# Dropping the screw symmetry: odd $(00l)$ in hcp zinc

## Where the assumption enters

I take independent electrons in a local, spin-independent, self-consistent potential $V$, with a unique ground state and occupations fixed by energy. My conventions are

$$\psi_{\mathbf k}(\mathbf r)=\sum_{\mathbf G}c_{\mathbf k}(\mathbf G)e^{i(\mathbf k+\mathbf G)\cdot\mathbf r},\qquad \rho(\mathbf r)=\sum_{\mathbf G}\rho(\mathbf G)e^{i\mathbf G\cdot\mathbf r},$$

and $g=\{S|\mathbf t\}$ acts as $g\mathbf r=S\mathbf r+\mathbf t$, with $S$ orthogonal.

The map $\psi(\mathbf r)\to\psi(S^{-1}(\mathbf r-\mathbf t))$ commutes with the kinetic energy. It turns an eigenstate of $V(\mathbf r)$ into an eigenstate of $V(g^{-1}\mathbf r)$ with the same energy and wave vector $S\mathbf k$. **I assume that $g$ maps the nuclei onto themselves**, so that the two potentials coincide. Since $(\mathbf k+\mathbf G)\cdot S^{-1}(\mathbf r-\mathbf t)=S(\mathbf k+\mathbf G)\cdot(\mathbf r-\mathbf t)$, I may then choose

$$c_{S\mathbf k}(S\mathbf G)=e^{-iS(\mathbf k+\mathbf G)\cdot\mathbf t}\,c_{\mathbf k}(\mathbf G).\tag{1}$$

Let $\rho_W$ be the density from the irreducible wedge, each $\mathbf k$ weighted by the size of its star. For $N$ operations,

$$\rho(\mathbf r)=\frac1N\sum_g\rho_W(g^{-1}\mathbf r),\qquad \rho(S\mathbf G)=e^{-iS\mathbf G\cdot\mathbf t}\rho(\mathbf G).\tag{2}$$

Thus $\rho(\mathbf G)=0$ if $S\mathbf G=\mathbf G$ and $\mathbf G\cdot\mathbf t$ is not a multiple of $2\pi$. A rigid motion leaves the energy unchanged and rotates the forces. The same assumption identifies the moved atom $I$ with an atom $g(I)$ of the original crystal, giving $\mathbf F_{g(I)}=S\mathbf F_I$.

## Dropping it

My hexagonal cell has basal vectors of length $a$ at an angle $2\pi/3$, height $L$ and volume $\Omega=\sqrt3a^2L/2$. I put atoms 1 and 2 at the fractional positions

$$\left(\tfrac13,\tfrac23,\tfrac14+\tfrac uL\right),\qquad\left(\tfrac23,\tfrac13,\tfrac34-\tfrac uL\right).$$

At $u=0$ this is hcp, with twenty-four operations that include the screw $g=\{C_6|L\hat{\mathbf z}/2\}$. The $(00l)$ vector $\mathbf G_l=(2\pi l/L)\hat{\mathbf z}$ is fixed by $C_6$ and has $\mathbf G_l\cdot\mathbf t=\pi l$, so odd $l$ are extinct.

For small $u\ne0$, the twelve operations with $\mathbf t=0$ survive; they form $D_{3d}$, which contains inversion. The screw carries atom 1, with its upward shift, to site 2, whose atom is shifted downward. It therefore turns crystal $u$ into crystal $-u$, and the argument above relates two different crystals:

$$c^{u}_{S\mathbf k}(S\mathbf G)=e^{-iS(\mathbf k+\mathbf G)\cdot\mathbf t}c^{-u}_{\mathbf k}(\mathbf G),$$

$$\rho_u(S\mathbf G)=e^{-iS\mathbf G\cdot\mathbf t}\rho_{-u}(\mathbf G),\qquad \mathbf F_{g(I)}(u)=S\mathbf F_I(-u).\tag{3}$$

I take $V$ and $\rho$ to be smooth in $u$. For a band $n$ that is nondegenerate at $\mathbf k$, expanding $c^{-u}-c^{u}$ gives the first correction to (1):

$$c^{u}_{nS\mathbf k}(S\mathbf G)=e^{-iS(\mathbf k+\mathbf G)\cdot\mathbf t}\left[c^{u}_{n\mathbf k}(\mathbf G)-2u\,c'_{n\mathbf k}(\mathbf G)\right]+O(u^3).$$

First-order perturbation theory at $u=0$, with phases chosen so that $\langle\psi_{n\mathbf k}|\partial_u\psi_{n\mathbf k}\rangle=0$, supplies

$$c'_{n\mathbf k}=\sum_{m\ne n}c_{m\mathbf k}\frac{\langle\psi_{m\mathbf k}|\partial_uV|\psi_{n\mathbf k}\rangle}{\varepsilon_{n\mathbf k}-\varepsilon_{m\mathbf k}}.$$

On the axis, (3) reads $\rho_u(\mathbf G_l)=(-1)^l\rho_{-u}(\mathbf G_l)$. A term linear in $u$ is thus allowed for the extinct odd $l$ and forbidden for even $l$.

## The coefficients

**Density.** I model $\rho$ as rigid spherical clouds on the atoms, each with Fourier transform $\phi(G)$. Adding the two phase factors gives

$$\rho_u(\mathbf G_l)=\frac{2\phi(G_l)}{\Omega}\cos\left(\frac{\pi l}{2}+G_lu\right).$$

For odd $l$, the fraction of the in-phase value $2\phi(G_l)/\Omega$ is

$$s_l=(-1)^{(l+1)/2}\sin(G_lu)=(-1)^{(l+1)/2}\,\frac{2\pi lu}{L}\left[1-\frac{(G_lu)^2}{6}+\dots\right].\tag{4}$$

For Gaussian clouds, $\phi(G)=\phi(0)e^{-\sigma^2G^2/2}$, the amplitude relative to the mean density $\bar\rho$ is $s_l\,e^{-\sigma^2G_l^2/2}$.

**Forces.** I join adjacent basal planes by harmonic springs, one of stiffness $K$ per gap and cell. A uniform axial strain $\eta$ stretches both gaps by $\eta L/2$ and costs $K\eta^2L^2/4$ per cell. Equating this to $C_{33}\eta^2\Omega/2$ fixes $K$. The displacement $u$ changes the gaps by $\mp2u$, so the energy per cell and the forces are

$$\Delta E=4Ku^2,\qquad F_{1z}=-F_{2z}=-4Ku,\qquad K=\frac{\sqrt3a^2C_{33}}{L}.\tag{5}$$

## Size for a zinc-like cell

I use the compiled room-temperature value for zinc, $C_{33}$ = 63.47 GPa (listed by Blaschke). I assume $a$ = 2.7 Å, $L$ = 5.0 Å and $\sigma$ = 0.5 Å, so the results belong to the model. I freeze in a displacement $u$ = 0.01 Å.

| $l$ | $s_l$ | $\rho_u(\mathbf G_l)/\bar\rho$ |
|---|---|---|
| 1 | −0.0126 | −0.0103 |
| 3 | 0.0377 | 0.00638 |
| 5 | −0.0628 | −4.52 × 10⁻⁴ |

The cubic term in (4) has a relative size of 6.6 × 10⁻⁴ at $l=5$. The allowed $l=2$ component loses the fraction $1-\cos(G_2u)$ = 3.2 × 10⁻⁴, less than a tenth of $|s_1|$. From (5), $K$ = 16.0 N/m, each atom feels a restoring force of 40.0 meV/Å, and $\Delta E$ = 0.400 meV per cell.

Compared with the fraction $1-\cos(G_2u)$ that the allowed $l=2$ component loses, the fractions $|s_l|$ that the odd components gain are larger over the whole plotted range of $u$, at fixed $L$ = 5.0 Å. On logarithmic axes the odd amplitudes rise with slope one at small $u$ and the even loss with slope two, so the smaller the displacement, the more the formerly extinct components stand out.

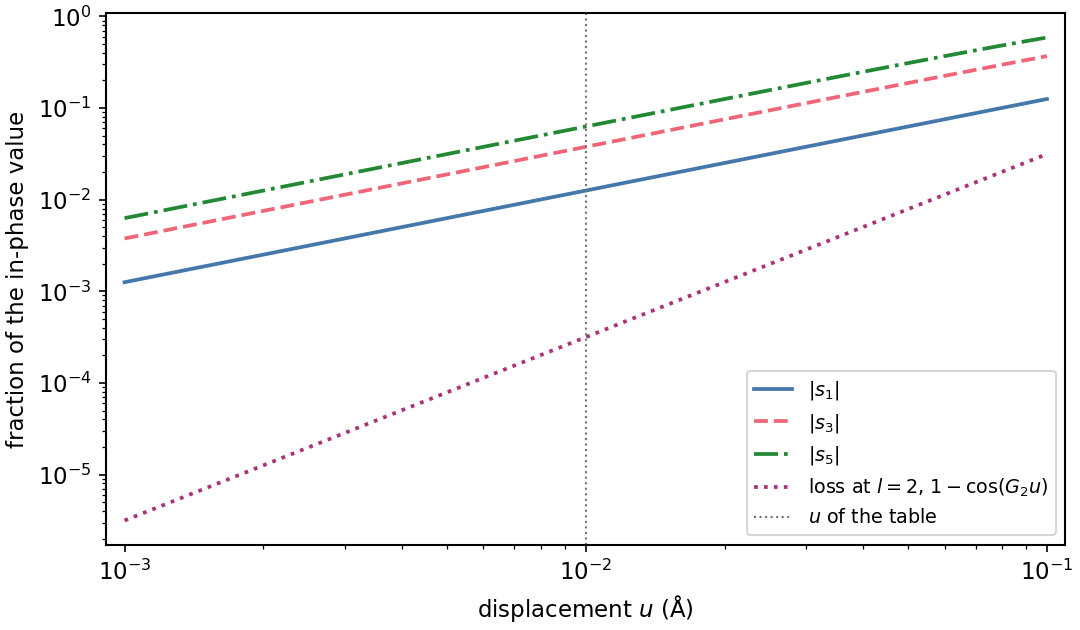

If I still average over all twenty-four operations, the output is invariant under the screw whatever $\rho_W$ goes in, and every odd $(00l)$ is set to zero. The averaged forces obey $F_{2z}=F_{1z}$ by the screw and $F_{2z}=-F_{1z}$ by inversion, so they vanish too. The tabulated amplitudes and the restoring force are lost in full, and a relaxation driven by these forces leaves $u$ unchanged.

The screw image of atom 1 misses atom 2 by $2u$. A symmetry test that accepts mismatches up to $\delta$ can therefore hide a force of $K\cdot 2\delta$ in this mode. To keep that below 1 meV/Å in the model, I need $\delta$ below 5.0 × 10⁻⁴ Å. For larger mismatches I average over the twelve operations of $D_{3d}$, on a wedge of twice the volume; their translations vanish, so (2) then imposes no extinction on $(00l)$.